\section*{Allan-deviation floor of a thermal flow sensor}

The attempt worked below is wrong: it trusts the reading at the longest averaging time, which rests on a single sample.

\subsection*{Premises}

A micromachined thermal flow sensor is held at zero flow. Its output $y(t)$, calibrated as a flow velocity, is modelled as a constant offset plus three independent zero-mean Gaussian noises, with no deterministic drift. The two-sided spectral density is
\begin{equation}\label{eq:psd}
S(f)=N^2+\frac{B^2}{2\pi|f|}+\frac{K^2}{(2\pi f)^2}.
\end{equation}
The positive coefficients $N$, $B$ and $K$ measure white noise, flicker bias instability and bias random walk.

Cut a record of length $T$ into $T/\tau$ adjacent, non-overlapping blocks with means $\bar y_k$. They give $n=T/\tau-1$ differences $d_k=\bar y_{k+1}-\bar y_k$. The Allan variance $s^2$ is an ensemble mean, and $\hat s^2$ is its estimate from one record:
\begin{equation}\label{eq:def}
s^2(\tau)=\tfrac12\langle d_k^2\rangle,\qquad
\hat s^2(\tau)=\frac{1}{2n}\sum_{k=1}^{n}d_k^2 .
\end{equation}
As derived below, the spectrum \eqref{eq:psd} gives
\begin{equation}\label{eq:model}
s^2(\tau)=\frac{N^2}{\tau}+cB^2+\frac{K^2\tau}{3},\qquad c=\frac{2\ln2}{\pi}=0.441.
\end{equation}

The model sensor has the assumed parameters $N^2=100$ mm$^2$/s, $B=1$ mm/s and $K^2=0.0012$ mm$^2$/s$^3$. All numerical results belong to this model. A record of $T=32000$ s gives the following made-up readings.

\begin{center}
\begin{tabular}{lccccc}
$\tau$ (s) & 125 & 500 & 2000 & 8000 & 16000\\
$\hat s$ (mm/s) & 1.15 & 0.95 & 1.05 & 1.00 & 0.30
\end{tabular}
\end{center}

Wanted from the readings: the floor $s_{\min}$, the best averaging time and a bound on $B$.

\subsection*{The wrong attempt}

Step 1. Identify each reading with the Allan deviation:
\begin{equation}\label{eq:slip}
s(\tau)=\hat s(\tau)\quad\text{at every tabulated }\tau. \qquad\text{(wrong)}
\end{equation}

Step 2. The last reading is the lowest. So the best tabulated averaging time is 16000 s, and the floor is at most 0.30 mm/s.

Step 3. Every term of \eqref{eq:model} is positive, so $B\le s(\tau)/\sqrt c$ at any $\tau$. The last reading then gives
\begin{equation}\label{eq:wrong}
s_{\min}\le 0.30\ \text{mm/s},\qquad B\le 0.452\ \text{mm/s}. \qquad\text{(wrong)}
\end{equation}

\subsection*{The symptom}

Whatever the three coefficients, \eqref{eq:model} implies
\begin{equation}\label{eq:slope}
2s^2(2\tau)-s^2(\tau)=cB^2+K^2\tau>0,
\qquad\text{so}\qquad
\frac{s(2\tau)}{s(\tau)}>\frac{1}{\sqrt2}=0.707.
\end{equation}
The curve cannot fall faster than that of white noise. Yet over the last doubling of $\tau$ the readings fall by the ratio 0.30. No choice of $N$, $B$ and $K$ passes through both points, so they cannot both be values of $s$. This check needs no knowledge of the parameters.

\subsection*{The faulty line}

The fault is \eqref{eq:slip}; steps 2 and 3 follow correctly from it. At $\tau=T/2$ there are two blocks and one difference. That difference is Gaussian with variance $2s^2$, so $\hat s=|d_1|/\sqrt2=s|z|$, with $z$ a standard normal variable. Hence
\begin{equation}\label{eq:prob}
P(\hat s<x)=\operatorname{erf}\!\left(\frac{x}{\sqrt2\,s}\right).
\end{equation}
The density of $\hat s$ is largest at zero. The model has $s=2.62$ mm/s at this $\tau$, and a reading below 0.30 mm/s occurs in 9.1\% of records. A longer record leaves its own last point, $\tau=T/2$, with one difference again.

\subsection*{The mended derivation}

\paragraph{Covariance of the differences.}
Put $u=\pi f\tau$. Block averaging followed by differencing has the power response $4\sin^4u/u^2$. By the Wiener--Khinchin theorem the covariance $C_j=\langle d_kd_{k+j}\rangle$ is
\begin{equation}\label{eq:cov}
C_j=\frac{8}{\pi}\int_0^\infty
\left(\frac{N^2}{\tau}+\frac{B^2}{2u}+\frac{K^2\tau}{4u^2}\right)
\frac{\sin^4u}{u^2}\cos(2ju)\,du .
\end{equation}
The integrals $\int_0^\infty u^{-p}\sin^4u\,du$ equal $\pi/4$, $\ln2$ and $\pi/3$ for $p=2,3,4$. With $s^2=C_0/2$ they give \eqref{eq:model}.

For general $j$ define the fourth difference
\begin{equation}
\delta^4g(j)=g(j+2)-4g(j+1)+6g(j)-4g(j-1)+g(j-2).
\end{equation}
Then $16\sin^4u\cos2ju=\delta^4\cos2ju$. Since $\delta^4$ removes polynomials in $j$ up to third degree, the Taylor terms of $\cos2ju$ that make the separate integrals diverge at $u=0$ may be subtracted. Integration gives
\begin{equation}\label{eq:closed}
C_j=\delta^4g(j),\qquad
g(j)=-\frac{N^2|j|}{2\tau}+\frac{B^2j^2\ln|j|}{2\pi}+\frac{K^2\tau|j|^3}{12},
\end{equation}
with $g(0)=0$.

\paragraph{The floor.}
Complete the square in \eqref{eq:model}:
\begin{equation}
s^2=cB^2+\frac{2NK}{\sqrt3}+\left(\frac{N}{\sqrt\tau}-K\sqrt{\frac{\tau}{3}}\right)^2 .
\end{equation}
The square vanishes at one averaging time, so
\begin{equation}\label{eq:floor}
\tau_*=\frac{\sqrt3\,N}{K},\qquad
s_{\min}^2=\frac{2\ln2}{\pi}B^2+\frac{2NK}{\sqrt3}.
\end{equation}
Reading the minimum as pure flicker noise gives the apparent bias instability
\begin{equation}\label{eq:app}
B_{\rm app}=\frac{s_{\min}}{\sqrt c}
=B\sqrt{1+\frac{\pi NK}{\sqrt3\,B^2\ln2}}>B .
\end{equation}
The true minimum therefore overstates $B$. For the model, $\tau_*=500$ s, $s_{\min}=0.917$ mm/s and $B_{\rm app}=1.38$ mm/s.

\paragraph{Scatter of the estimate.}
By \eqref{eq:def}, $\langle\hat s^2\rangle=s^2$ at each $\tau$. For zero-mean jointly Gaussian variables, Isserlis' theorem gives $\operatorname{Cov}(d_k^2,d_{k+j}^2)=2C_j^2$. Summing over all pairs yields the relative standard deviation $r$ of $\hat s^2$:
\begin{equation}\label{eq:nu}
r=\frac{\sqrt{\operatorname{Var}\hat s^2}}{s^2}=\sqrt{\frac{2}{\nu}},\qquad
\nu=\frac{n^2}{n+2\sum_{j=1}^{n-1}(n-j)(C_j/C_0)^2}\le n .
\end{equation}
Here $\nu$ is the effective number of independent samples. Equations \eqref{eq:model}, \eqref{eq:closed} and \eqref{eq:nu} give for the model:

\begin{center}
\begin{tabular}{cccccc}
$\tau$ (s) & $n$ & $\nu$ & $r$ & $s$ (mm/s) & $\hat s^2/s^2$\\
\hline
125 & 255 & 199 & 0.10 & 1.14 & 1.02\\
500 & 63 & 58.9 & 0.18 & 0.917 & 1.07\\
2000 & 15 & 14.8 & 0.37 & 1.14 & 0.85\\
8000 & 3 & 2.86 & 0.84 & 1.91 & 0.27\\
16000 & 1 & 1 & 1.41 & 2.62 & 0.01
\end{tabular}
\end{center}

In every row $|\hat s^2/s^2-1|<r$. The squared readings, including the last, lie within one standard deviation $rs^2$ of the curve $s^2(\tau)$, which rises beyond $\tau_*$.

\paragraph{Reading the record.}
Fix a tolerance before looking for a minimum, here $r\le0.25$. It requires $\nu\ge32$. Since $\nu\le n$, a necessary condition, independent of the noise parameters, is
\begin{equation}
\tau\le\frac{T}{33}=970\ \text{s}.
\end{equation}
The first two rows meet the tolerance and the others fail it. The lower retained reading is $0.95\pm0.08$ mm/s at 500 s, where the standard error is $rs/2$ to first order in $r$. It agrees with $s_{\min}$ within that error.

Which readings can be trusted to locate the floor? The plot compares the five readings from the record of $T=32000$ s with the curve $s(\tau)$ for the assumed $N$, $B$ and $K$, and marks the floor $s_{\min}=0.917$ mm/s and the limit $\tau\le970$ s. The two readings within the limit lie close to the curve, whereas the last two fall far below its rising branch: at 16000 s the reading is 0.30 mm/s, well under the floor, although $s=2.62$ mm/s there.

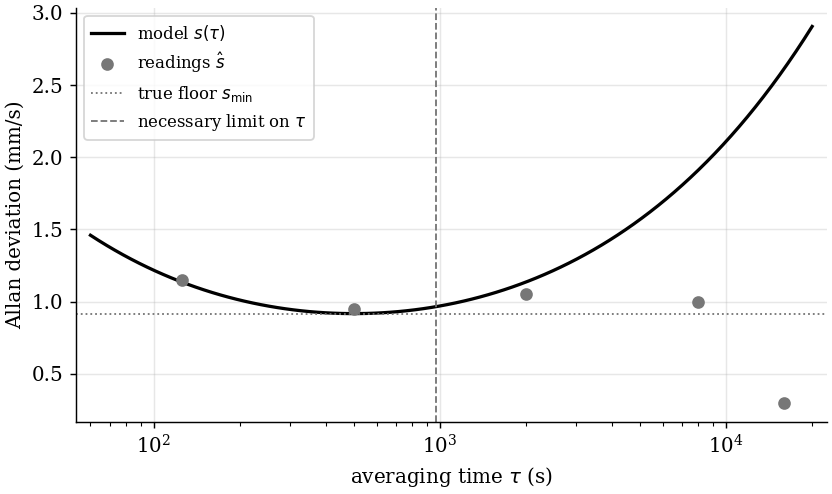

Dividing by $\sqrt c$ estimates the upper bound on $B$ as $1.43\pm0.13$ mm/s. Two retained points cannot fix three coefficients. To obtain $B$ itself, $N$ and $K$ must be determined as well, and $2NK/\sqrt3$ subtracted from $s_{\min}^2$ according to \eqref{eq:floor}.

\subsection*{Size of the error}

\begin{itemize}
\item The floor is 0.917 mm/s, which is 3.06 times the ceiling claimed in \eqref{eq:wrong}. By \eqref{eq:prob}, the last point falls below the true floor in 27\% of records of this length.
\item The chosen averaging time is 32 times $\tau_*$. The Allan deviation there is 2.62 mm/s: 8.72 times the claimed value and 2.85 times the floor.
\item The true minimum overstates $B$ by 38\%. The supposed upper bound of 0.452 mm/s lies 55\% below $B$, and so excludes the model's actual value of 1 mm/s.
\end{itemize}